# How do the two Bloch vectors of a many-electron simulation cell arise, and how are they linked?

**Question.** I am setting up a variational and diffusion Monte Carlo calculation for a model bcc contact metal in a cubic cell of 54 atoms, repeated periodically. One formula labels my wave function by a vector $\mathbf k_s$, another by a vector $\mathbf k_p$. Which symmetries produce them? Does fixing $\mathbf k_s$ also fix $\mathbf k_p$? And what are the labels for a definite determinant in my cell?

---

## Answer

The two vectors come from two kinds of translation. The problems below derive them in turn, and the last one treats your cell.

**Conventions.** The primitive lattice $\mathcal L_p$ has vectors $\mathbf R_p$. The supercell lattice $\mathcal L_s\subset\mathcal L_p$ has vectors $\mathbf R_s$, and the supercell holds $M$ primitive cells. The reciprocal lattices $\mathcal L_p^*$ and $\mathcal L_s^*$ consist of the vectors whose products with every $\mathbf R_p$ or every $\mathbf R_s$, respectively, are integer multiples of $2\pi$. Hence $\mathcal L_p^*\subset\mathcal L_s^*$. There are $N\ge 2$ electrons, with

$$H=-\frac{\hbar^2}{2m}\sum_i\nabla_i^2+\sum_i V(\mathbf r_i)+\sum_{i<j}v(\mathbf r_i-\mathbf r_j)+\text{const}.$$

The ions are fixed on the perfect lattice, so $V$ has the periods $\mathbf R_p$. The even function $v$ is the Ewald interaction of the supercell,

$$v(\mathbf r)=\sum_{\mathbf G\in\mathcal L_s^*,\,\mathbf G\neq0}v_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r},\qquad v_{\mathbf G}=\frac{e^2}{\varepsilon_0\Omega_s G^2},$$

where $\Omega_s$ is the supercell volume. The operator $T_i(\mathbf R)$ replaces $\mathbf r_i$ by $\mathbf r_i+\mathbf R$ in the function it acts on, and $D(\mathbf R)=\prod_iT_i(\mathbf R)$ shifts all electrons together. Spin coordinates are left unchanged by both.

### Problem 1: Which translations commute with $H$?

Show that $T_i(\mathbf R_s)$ and $D(\mathbf R_p)$ commute with $H$, and that $T_i(\mathbf R_p)$ does not if $\mathbf R_p\notin\mathcal L_s$.

**Solution.** Derivatives are unchanged by constant shifts, so the potentials decide.

- Under $T_i(\mathbf R_s)$, $V(\mathbf r_i)$ is unchanged because $\mathbf R_s\in\mathcal L_p$. Each $v(\mathbf r_i-\mathbf r_j)$ is unchanged because $\mathbf R_s$ is a period of $v$.
- Under $D(\mathbf R_p)$, every $V(\mathbf r_i)$ is unchanged, and the differences $\mathbf r_i-\mathbf r_j$ do not move.

Now shift electron $i$ alone by $\mathbf R_p$ and set $f(\mathbf r)=v(\mathbf r+\mathbf R_p)-v(\mathbf r)$. Commutation would require $\sum_{j\ne i}f(\mathbf r_i-\mathbf r_j)=0$ at all positions. Varying a single $\mathbf r_j$ shows that $f$ would be constant. Since $f$ has no $\mathbf G=0$ component, that constant would be zero, and so

$$v_{\mathbf G}\left(e^{i\mathbf G\cdot\mathbf R_p}-1\right)=0\quad\text{for every nonzero }\mathbf G\in\mathcal L_s^*.$$

As $v_{\mathbf G}\neq0$, this would put $\mathbf R_p$ in $\mathcal L_s$, against the assumption. The interaction thus breaks the one-electron primitive translation, while the joint one survives.

### Problem 2: The supercell label $\mathbf k_s$

Let $\Psi$ be a nonzero, bounded, antisymmetric function that is an eigenfunction of every $T_i(\mathbf R_s)$. Show that one vector $\mathbf k_s$ serves all electrons and that

$$\Psi=U\exp\Big(i\mathbf k_s\cdot\sum_i\mathbf r_i\Big),$$

with $U$ periodic in each electron under $\mathbf R_s$.

**Solution.** The eigenfunction property is a boundary condition, and $H$ is compatible with it by Problem 1. It has to be imposed, because $T_i(\mathbf R_s)$ does not commute with exchanges of electrons.

Write $T_i(\mathbf R_s)\Psi=\lambda_i(\mathbf R_s)\Psi$. Repeating the shift $n$ times, with $n$ of either sign, multiplies $|\Psi|$ by $|\lambda_i|^n$. Boundedness therefore gives $|\lambda_i|=1$.

Let $P_{ij}$ exchange the positions and spins of electrons $i$ and $j$. Then $T_j=P_{ij}T_iP_{ij}$ and $P_{ij}\Psi=-\Psi$, so

$$T_j\Psi=-P_{ij}T_i\Psi=-\lambda_iP_{ij}\Psi=\lambda_i\Psi .$$

All electrons share one factor $\lambda(\mathbf R_s)$.

Successive shifts add, hence $\lambda(\mathbf R)\lambda(\mathbf R')=\lambda(\mathbf R+\mathbf R')$. Take basis vectors $\mathbf L_\alpha$ of $\mathcal L_s$ and reciprocal vectors with $\mathbf B_\alpha\cdot\mathbf L_\beta=2\pi\delta_{\alpha\beta}$. With $\lambda(\mathbf L_\alpha)=e^{i\theta_\alpha}$ and $\mathbf k_s=\sum_\alpha\theta_\alpha\mathbf B_\alpha/2\pi$,

$$T_i(\mathbf R_s)\Psi=e^{i\mathbf k_s\cdot\mathbf R_s}\Psi .$$

Define $U=\Psi\exp(-i\mathbf k_s\cdot\sum_i\mathbf r_i)$. Under $\mathbf r_i\to\mathbf r_i+\mathbf R_s$ the two phase factors cancel, so $U$ is periodic. Adding a vector of $\mathcal L_s^*$ to $\mathbf k_s$ changes no phase, so $\mathbf k_s$ is defined modulo $\mathcal L_s^*$.

### Problem 3: The primitive label $\mathbf k_p$

Fix $\mathbf k_s$ and take an energy level of finite degeneracy among the antisymmetric functions of Problem 2. Show that its eigenfunctions can be chosen in the form

$$\Psi=W\exp\Big(i\mathbf k_p\cdot\frac1N\sum_i\mathbf r_i\Big),$$

with $W$ invariant when all electrons shift together by $\mathbf R_p$.

**Solution.** $D(\mathbf R_p)$ commutes with $H$, with all $T_i(\mathbf R_s)$ and with all exchanges. It therefore maps the level into itself and acts there as a finite matrix.

The quotient $\mathcal L_p/\mathcal L_s$ is a group of $M$ elements, so $M\mathbf R_p\in\mathcal L_s$. Problem 2 then gives

$$D(\mathbf R_p)^M=D(M\mathbf R_p)=e^{iN\mathbf k_s\cdot M\mathbf R_p}\,\mathbb 1 .$$

The matrix satisfies $x^M=c$ with $|c|=1$. This polynomial has distinct roots, so the matrix is diagonalisable, and its eigenvalues have modulus 1. The matrices for different $\mathbf R_p$ commute and can be diagonalised together. Their eigenvalues multiply when the shifts add, so the construction of Problem 2, now with a basis of $\mathcal L_p$, gives

$$D(\mathbf R_p)\Psi=e^{i\mathbf k_p\cdot\mathbf R_p}\Psi .$$

The joint shift moves the mean position $\frac1N\sum_i\mathbf r_i$ by exactly $\mathbf R_p$. Hence $W=\Psi\exp(-i\mathbf k_p\cdot\frac1N\sum_i\mathbf r_i)$ is invariant. The vector $\mathbf k_p$ is defined modulo $\mathcal L_p^*$.

### Problem 4: How are the labels linked?

Find the relation between $\mathbf k_s$ and $\mathbf k_p$, count the allowed $\mathbf k_p$ at fixed $\mathbf k_s$, and find how $U$ and $W$ respond to each other's translations.

**Solution.** A supercell vector is also a primitive vector, so $D(\mathbf R_s)$ can be evaluated in two ways:

$$e^{i\mathbf k_p\cdot\mathbf R_s}=\prod_{i=1}^Ne^{i\mathbf k_s\cdot\mathbf R_s}=e^{iN\mathbf k_s\cdot\mathbf R_s}.$$

This holds for every $\mathbf R_s$, and therefore

$$\boxed{\;\mathbf k_p=N\mathbf k_s+\mathbf G,\qquad \mathbf G\in\mathcal L_s^*\;}$$

Two choices of $\mathbf G$ give the same $\mathbf k_p$ label when they differ by a vector of $\mathcal L_p^*$. The number of distinct labels is the number of classes of $\mathcal L_s^*$ modulo $\mathcal L_p^*$. That is the ratio of the reciprocal cell volumes, $\Omega_s/\Omega_p=M$, with $\Omega_p$ the primitive cell volume. So $\mathbf k_s$ leaves $M$ allowed values of $\mathbf k_p$.

Inserting the two forms of $\Psi$ gives the remaining factors:

| Function | One electron shifted by $\mathbf R_s$ | All electrons shifted by $\mathbf R_p$ |
|---|---|---|
| $\Psi$ | $e^{i\mathbf k_s\cdot\mathbf R_s}$ | $e^{i\mathbf k_p\cdot\mathbf R_p}$ |
| $U$ | $1$ | $e^{i\mathbf G\cdot\mathbf R_p}$ |
| $W$ | $e^{-i\mathbf G\cdot\mathbf R_s/N}$ | $1$ |

The last entry of the first column follows from $\mathbf k_s-\mathbf k_p/N=-\mathbf G/N$.

### Problem 5: A case small enough to diagonalise

Two electrons of equal spin hop with amplitude $-t$, $t>0$, on a chain of spacing $b$. The supercell has three sites, one per primitive cell, so $L=3b$. Let $\varphi=k_sL$. Find the allowed $k_p$ and the energies.

**Solution.** Antisymmetry leaves three independent amplitudes, $c_1=\psi(0,1)$, $c_2=\psi(1,2)$ and $c_3=\psi(0,2)$. The boundary condition is $\psi(x_1+3,x_2)=e^{i\varphi}\psi(x_1,x_2)$, and likewise for $x_2$. For a joint shift by one site,

$$\psi(2,3)=e^{i\varphi}\psi(2,0)=-e^{i\varphi}c_3,\qquad \psi(1,3)=e^{i\varphi}\psi(1,0)=-e^{i\varphi}c_1 .$$

The same rules applied to the four hops from each configuration give $H$:

$$D=\begin{pmatrix}0&1&0\\0&0&-e^{i\varphi}\\-e^{i\varphi}&0&0\end{pmatrix},\qquad
H=t\begin{pmatrix}0&e^{-i\varphi}&-1\\e^{i\varphi}&0&-1\\-1&-1&0\end{pmatrix}.$$

Multiplication confirms $HD=DH$ and $D^3=e^{2i\varphi}\mathbb 1$. The eigenvalues of $D$ are thus $e^{ik_pb}$ with

$$k_p=2k_s+\frac{2\pi n}{L},\qquad n=0,1,2,$$

which is the boxed relation for $N=2$ and $M=3$.

For an eigenvalue $\mu=e^{ik_pb}$ of $D$, the eigenvector is $(1,\mu,-e^{-i\varphi}\mu^2)$. The first row of $H$ gives $E=t\,e^{-i\varphi}(\mu+\mu^2)$. Because $\mu^3=e^{2i\varphi}$, the second term equals $t\,e^{i\varphi}/\mu$, and

$$E=2t\cos(k_pb-k_sL).$$

For an assumed twist phase $\varphi=$ 0.6 rad, the energies are:

| $n$ | $E/t$ |
|---|---|
| 0 | 1.96 |
| 1 | −0.636 |
| 2 | −1.32 |

One value of $k_s$ thus carries three levels with three different $k_p$.

The twist phase $\varphi$ runs from 0 to $2\pi$ in the plot of the three energies $E/t$, for two electrons on the three-site supercell. The levels $n=0$ and $n=1$ cross at $\varphi=\pi$, where their $k_p$ still differ. At $2\pi$ the set of energies is the same as at 0, but the highest level now carries $n=1$ instead of $n=0$.

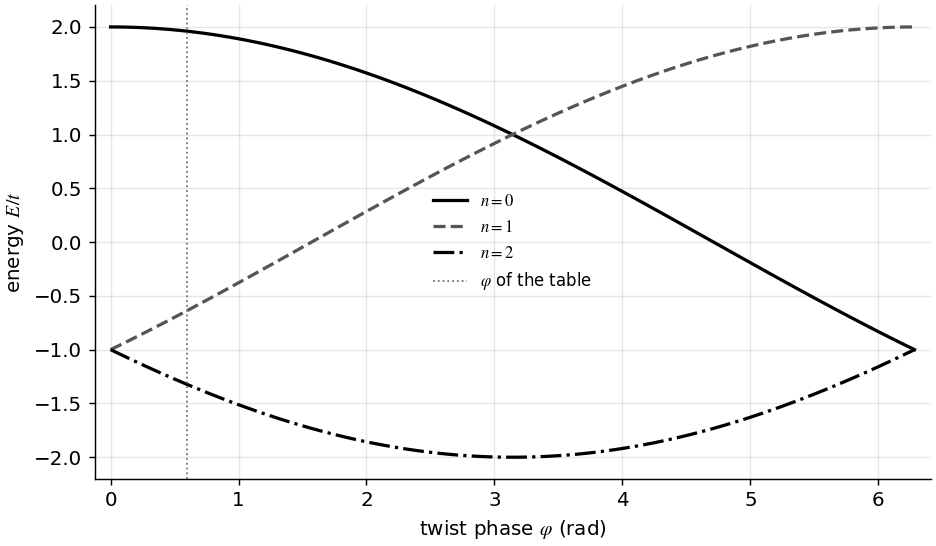

### Problem 6: Reading the labels off a trial function

A determinant is built from $N$ spin orbitals $e^{i\mathbf k_j\cdot\mathbf r}u_j(\mathbf r)$, where $u_j$ has the periods $\mathbf R_p$ and $\mathbf k_j=\mathbf k_s+\mathbf G_j$ with $\mathbf G_j\in\mathcal L_s^*$. It is multiplied by a Jastrow factor

$$J=\exp\Big[\sum_i\chi(\mathbf r_i)+\sum_{i<j}w(\mathbf r_i-\mathbf r_j)\Big],$$

where $\chi$ has the periods $\mathbf R_p$ and the even function $w$ has the periods $\mathbf R_s$. Find both labels.

**Solution.** Shifting one electron by $\mathbf R_s$ multiplies every orbital in its row by $e^{i\mathbf k_j\cdot\mathbf R_s}=e^{i\mathbf k_s\cdot\mathbf R_s}$. The supercell label is $\mathbf k_s$.

Shifting all electrons by $\mathbf R_p$ multiplies column $j$ by $e^{i\mathbf k_j\cdot\mathbf R_p}$. The determinant acquires the product of these factors, so

$$\mathbf k_p=\sum_{j=1}^N\mathbf k_j=N\mathbf k_s+\sum_{j=1}^N\mathbf G_j\pmod{\mathcal L_p^*}.$$

$J$ is invariant under both shifts, by the argument used for the potentials in Problem 1. It leaves both labels unchanged. The projector $e^{-\tau H}$ of diffusion Monte Carlo commutes with both shifts, so it also preserves them.

*Example.* Put two electrons of equal spin on a line with $L=3b$, $k_1=k_s$ and $k_2=k_s+2\pi/L$. Then $k_p=2k_s+2\pi/L$ and $G=2\pi/L$. The table of Problem 4 gives $W$ the factor $e^{-iGL/2}=-1$ when one electron moves by $L$. Here $W$ is invariant under the joint primitive shift, yet it changes sign under a one-electron supercell shift.

### Problem 7: The 54-atom cubic bcc cell

The model metal has an assumed lattice constant $a=$ 3.2 Å and an assumed 6 valence electrons per atom in a local ionic potential. The supercell is a cube of side $L=3a$. Take the twist $\mathbf k_s=\frac{2\pi}{L}\left(\tfrac18,0,0\right)$.

1. Find the allowed $\mathbf k_p$.
2. Find $\mathbf k_p$ for a determinant with three orbitals per spin at each distinct point $\mathbf k_s+\mathbf G$.
3. One electron is moved from $\mathbf k_j$ to an empty orbital at $\mathbf k_j+\frac{2\pi}{L}(1,0,0)$. Does $H$ couple the new determinant to the old one?

**Solution.** *The lattices.* The primitive vectors are $\frac a2(-1,1,1)$, $\frac a2(1,-1,1)$ and $\frac a2(1,1,-1)$. Each conventional cube holds two primitive cells, so $M=2\cdot3^3=$ 54, and $N=$ 324. The side is $L=$ 9.60 Å. The reciprocal lattices are

$$\mathcal L_s^*:\ \frac{2\pi}{L}(n_1,n_2,n_3),\qquad
\mathcal L_p^*:\ \frac{2\pi}{L}\,3(h_1,h_2,h_3),\quad h_1+h_2+h_3\ \text{even},$$

with integer $n_\alpha$ and $h_\alpha$. One representative of each class of $\mathcal L_s^*$ modulo $\mathcal L_p^*$ is obtained from $n_1=0,\dots,5$ and $n_2,n_3=0,1,2$, which makes $6\cdot3\cdot3=$ 54 classes.

*Part 1.* The first component of $N\mathbf k_s$ is 40.5 in units of $2\pi/L$, a half-integer. Therefore

$$\mathbf k_p=\frac{2\pi}{L}\left(n_1+\tfrac12,\;n_2,\;n_3\right),$$

with 54 distinct values modulo $\mathcal L_p^*$.

*Part 2.* Let $\mathbf S$ be the sum of $\mathbf G$ over all classes. Replacing each class by its negative permutes the classes, so $\mathbf S\equiv-\mathbf S$ and $2\mathbf S\equiv0$ modulo $\mathcal L_p^*$. Three orbitals for each of two spins contribute $3\cdot2\mathbf S\equiv0$. Problem 6 then gives $\mathbf k_p\equiv N\mathbf k_s$.

The vector $\frac{2\pi}{L}(6\cdot7,0,0)$ belongs to $\mathcal L_p^*$, with $h_1=2\cdot7$. Subtracting it from $N\mathbf k_s$ leaves

$$\mathbf k_p=\frac{2\pi}{L}\left(-\tfrac32,0,0\right)=\frac{2\pi}{a}\left(-\tfrac12,0,0\right).$$

Its length is 0.982 Å⁻¹. This representative lies inside the first Brillouin zone of the primitive lattice. For a nonzero reciprocal vector $\frac{2\pi}{a}\mathbf h$, the zone condition reads $|\mathbf h|^2>-h_1$. It could fail only at $\mathbf h=(-1,0,0)$, whose component sum is odd and which is therefore not in $\mathcal L_p^*$.

With this representative, $\mathbf G=\mathbf k_p-N\mathbf k_s=-\frac{2\pi}{L}(6\cdot7,0,0)$ lies in $\mathcal L_p^*$. So $U$ is invariant under joint primitive shifts as well. In contrast, moving one electron by $L$ along $x$ multiplies $W$ by a phase factor of angle $2\pi\cdot6\cdot7/N$, which is 46.7°.

*Part 3.* By Problem 6 the new determinant $\Phi$ has $\mathbf k_p'=\mathbf k_p+\frac{2\pi}{L}(1,0,0)$, with the same $\mathbf k_s$. Integrals of $\Phi^*H\Psi$ run over one supercell for each electron. The integrand is periodic in each electron, so a joint shift leaves the integral unchanged:

$$\langle\Phi|H|\Psi\rangle=e^{i(\mathbf k_p-\mathbf k_p')\cdot\mathbf R_p}\langle\Phi|H|\Psi\rangle .$$

For $\mathbf R_p=\frac a2(1,1,1)$, which is the sum of the three primitive vectors, the factor is $e^{-i\pi/3}\neq1$. Hence $\langle\Phi|H|\Psi\rangle=0$. The two determinants share the twist $\mathbf k_s$ but belong to different $\mathbf k_p$, and $H$ does not couple them.